Exposure needed for a conformal atomic-layer liner in a deep hole

Result

A cylindrical hole of depth H and diameter d has aspect ratio a = H/d. In the deep-hole limit, the exposure that saturates its side wall in one self-limiting precursor pulse is

  E = ∫ P dt = (3/2) K a² √(2π m k T).

At constant pressure, E = P t. Here P is the precursor partial pressure at the mouth, t the pulse time, m the mass of a precursor molecule, k the Boltzmann constant and T the absolute temperature. K is the number of molecules adsorbed per unit wall area at saturation. The derivation uses SI units, so E comes out in Pa s.

Premises

1. The hole is straight and circular, with constant d. The coordinate z runs from the mouth (z = 0) to the floor (z = H).
2. Gas and walls share the temperature T. The precursor outside the hole is an ideal gas with Maxwellian speeds and number density n₀ = P/(kT).
3. Transport is of Knudsen type: inside the hole, molecules fly from wall to wall without hitting each other.
4. Saturated wall takes up nothing more. It re-emits every arriving molecule diffusely (cosine law), with the speeds of a gas at T.
5. Adsorption is irreversible and has a sharp front at z = s(t). The wall is saturated for z < s and bare for z > s, and the width of the transition is set to zero. By-products occupy no adsorption sites.
6. The flow is quasi-steady: at each front position the gas has the steady profile belonging to that position, and the gas stored in the hole is left out of the balance. If P varies, it does so slowly compared with the transport time s²/D, where D is the diffusion coefficient found in step 2.
7. The hole is deep. The transport law of a long tube is applied over the whole length 0 < z < s, with density n₀ at the mouth and zero at the front.

Step 1. Arrival rate on a surface

The Maxwell distribution gives the mean speed

  v̄ = √(8kT/(πm)).

The number of molecules striking unit area per unit time is n v̄/4. With n₀ = P/(kT), this becomes

  φ = n₀ v̄/4 = P/√(2π m k T).  (1)

Step 2. Knudsen diffusion coefficient of the hole

Describe the emission of saturated wall at z by a density N(z), defined so that the wall emits N v̄/4 molecules per unit area and time. Under the cosine law, the rate per unit solid angle and per unit area perpendicular to the direction of flight is N v̄/(4π), the same in every direction. Without collisions this quantity stays constant along a straight path.

Take a point in the cross-section at z and a direction of flight at angle θ to the +z axis. Project the path onto the cross-section, and let ℓ be the projected distance from the point back to the wall. The molecule then left the wall at

  z_w = z − ℓ cot θ.

For a linear profile with slope N′,

  N(z_w) = N(z) − N′ ℓ cot θ.

The net axial flux density at the point is the integral of (v̄/4π) N(z_w) cos θ over all directions, with solid angle element sin θ dθ dψ. The term N(z) drops out, because cos θ sin θ integrates to zero from 0 to π. In the other term, cot θ cos θ sin θ = cos² θ, whose integral from 0 to π is π/2. Hence

  j = −(v̄ N′/8) ∫ ℓ dψ, with ψ from 0 to 2π.  (2)

Now average over the cross-section of radius R = d/2. For a fixed direction ψ, divide the disc into parallel chords at distance y from the centre. A chord has length c = 2√(R² − y²), and the integral of ℓ along it is c²/2 = 2(R² − y²). The mean of ℓ over the disc is therefore

  ⟨ℓ⟩ = (1/(πR²)) ∫ 2(R² − y²) dy = 8R/(3π) = 4d/(3π), with y from −R to R.

This mean is the same for every ψ, so the average of ∫ ℓ dψ is 2π⟨ℓ⟩ = 8d/3. Equation (2) becomes

  ⟨j⟩ = −D N′, with D = d v̄/3.  (3)

The linear profile agrees with premise 4. Paths that reach a wall element from above and from below at mirror-image angles carry opposite contributions of N′, which cancel. The element therefore receives N v̄/4 per unit area, exactly what it emits. The same cancellation in the average over directions makes the gas density n(z) equal to N(z). Equation (3) is thus a diffusion law for the gas density.

Step 3. Flow to the front

Between mouth and front the saturated wall removes no molecules, so the steady flow is the same at every z. With constant D the density is linear. By premise 7,

  n(z) = n₀ (1 − z/s).

Multiplying the flux density by the cross-section πd²/4 gives the number of molecules reaching the front per unit time:

  F = (πd²/4)(d v̄/3)(n₀/s) = π d³ v̄ n₀/(12 s).  (4)

Step 4. Motion of the front

To advance by ds, the front must saturate a ring of wall of area πd ds, which takes K πd ds molecules. These are supplied by the flow during dt:

  K π d ds = F dt.

Inserting (4) and multiplying by s/(Kπd) gives

  s ds = (1/12)(d² v̄ n₀/K) dt.  (5)

Step 5. Exposure

By (1), v̄ n₀ = 4P/√(2π m k T). Equation (5) becomes

  s ds = (1/3) d² P dt/(K √(2π m k T)).

Integrate from s = 0 at the start of the pulse to s = H at its end:

  H²/2 = (1/3) d² E/(K √(2π m k T)).

Solving for E and writing a = H/d gives

  E = (3/2) K a² √(2π m k T).  (6)

Consequences

The upper limit of the integral can be any depth s, so the coated depth grows as the square root of the exposure. Half the exposure in (6) coats the fraction 1/√2 of the depth. Doubling H at fixed d, or halving d at fixed H, multiplies the required exposure by 4.

For comparison, take a flat surface on which every arriving molecule sticks until saturation. By (1), it needs

  E_flat = K √(2π m k T).

The side wall of the deep hole needs (3/2)a² times this exposure.

Check of the quasi-steady premise

At constant pressure, (5) gives the time to reach depth s as t = 6 s² K/(d² v̄ n₀). The transport time s²/D is 3s²/(d v̄). Their ratio is

  η = (s²/D)/t = (1/2) n₀ d/K,

which does not depend on s. The linear profile has mean density n₀/2, so the stored gas amounts to (πd²/4) s n₀/2 molecules. Divided by the K πd s molecules on the wall, this is (1/8) n₀ d/K = η/4. A small η therefore supports both parts of premise 6.

The mouth and the floor

A simple end model shows how (6) emerges as the limit of large a. It replaces the mouth condition of premise 7 and keeps the sharp front with zero density there.

Let n₁ be the density just inside the mouth. Molecules enter at the rate n₀ v̄/4 per unit area and leave at the rate n₁ v̄/4. The difference must equal the diffusive flux:

  (n₀ − n₁) v̄/4 = (d v̄/3) n₁/s.

Solving for n₁ gives n₁ = n₀/(1 + 4d/(3s)). The net flux density into the hole is then

  J = φ/(1 + 3s/(4d)).

The wall balance K πd ds = (πd²/4) J dt, with φ from (1), gives

  P dt = K √(2π m k T) (4/d)(1 + 3s/(4d)) ds.

Integrated from 0 to H, the side wall needs K √(2π m k T) (4a + 3a²/2).

The floor has area πd²/4 and takes Kπd²/4 molecules, delivered at the flux J for s = H. This adds K √(2π m k T) (1 + 3a/4). The sum is

  E_total = K √(2π m k T) (1 + 19a/4 + 3a²/2).  (7)

Divided by (6), this is 1 + 19/(6a) + 2/(3a²), which tends to 1 as a grows. Within this end model, equation (6) is the deep-hole limit for side wall and floor together.

The passage from equation (7) to equation (6) at large a is plotted with both exposures divided by E_flat, so that a is the only parameter left. The deep-hole limit lies below the full result throughout, and the two curves close up as the hole gets deeper. At a = 10, equation (7) still asks for 1.32 times the exposure of equation (6).

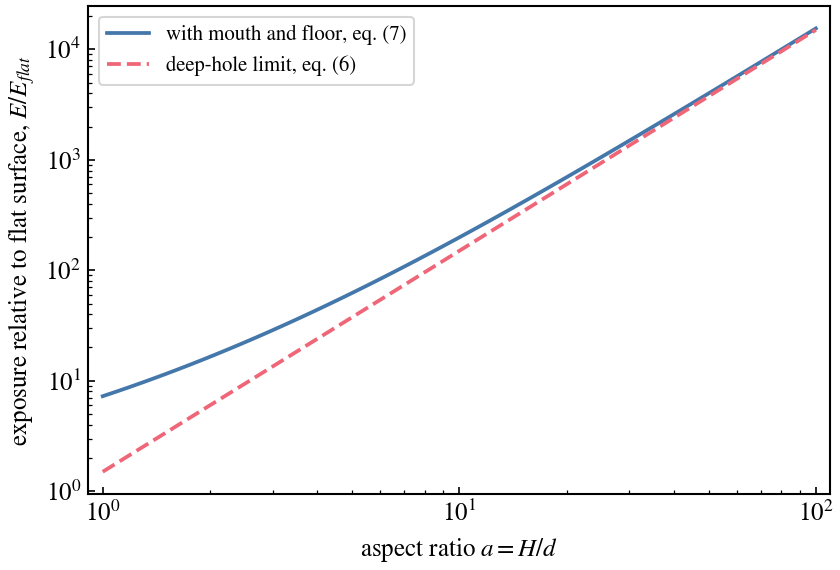

Numerical illustration: a WF₆ pulse for a tungsten nucleation layer

Consider a model contact hole of diameter 100 nm and depth 5000 nm, so a = 50. The wall and gas temperature is 573 K, the WF₆ partial pressure at the mouth is 10 Pa, and the molecular mass is 297.83 amu. The saturation density is an assumed parameter, K = 4 × 10¹⁴ cm⁻². The exposures below are therefore results of the model.

First, the premises on transport. With an assumed hard-sphere collision diameter σ = 0.6 nm, the mean free path of a Maxwellian gas is kT/(√2 π σ² P) = 495 µm. This is 4950 times the hole diameter, in support of Knudsen transport. The quasi-steady ratio is η = 1.58 × 10⁻⁵, far below 1.

Next, the exposures:

  Flat surface: E_flat = 6.27 × 10⁻⁴ Pa s
  Deep-hole factor: (3/2)a² = 3750
  Side wall, equation (6): E = 2.35 Pa s
  With mouth and floor, equation (7): E_total = 2.50 Pa s

At the stated pressure, equation (6) gives a pulse time of 0.235 s. Equation (7) gives 0.250 s, longer by the factor 1.06.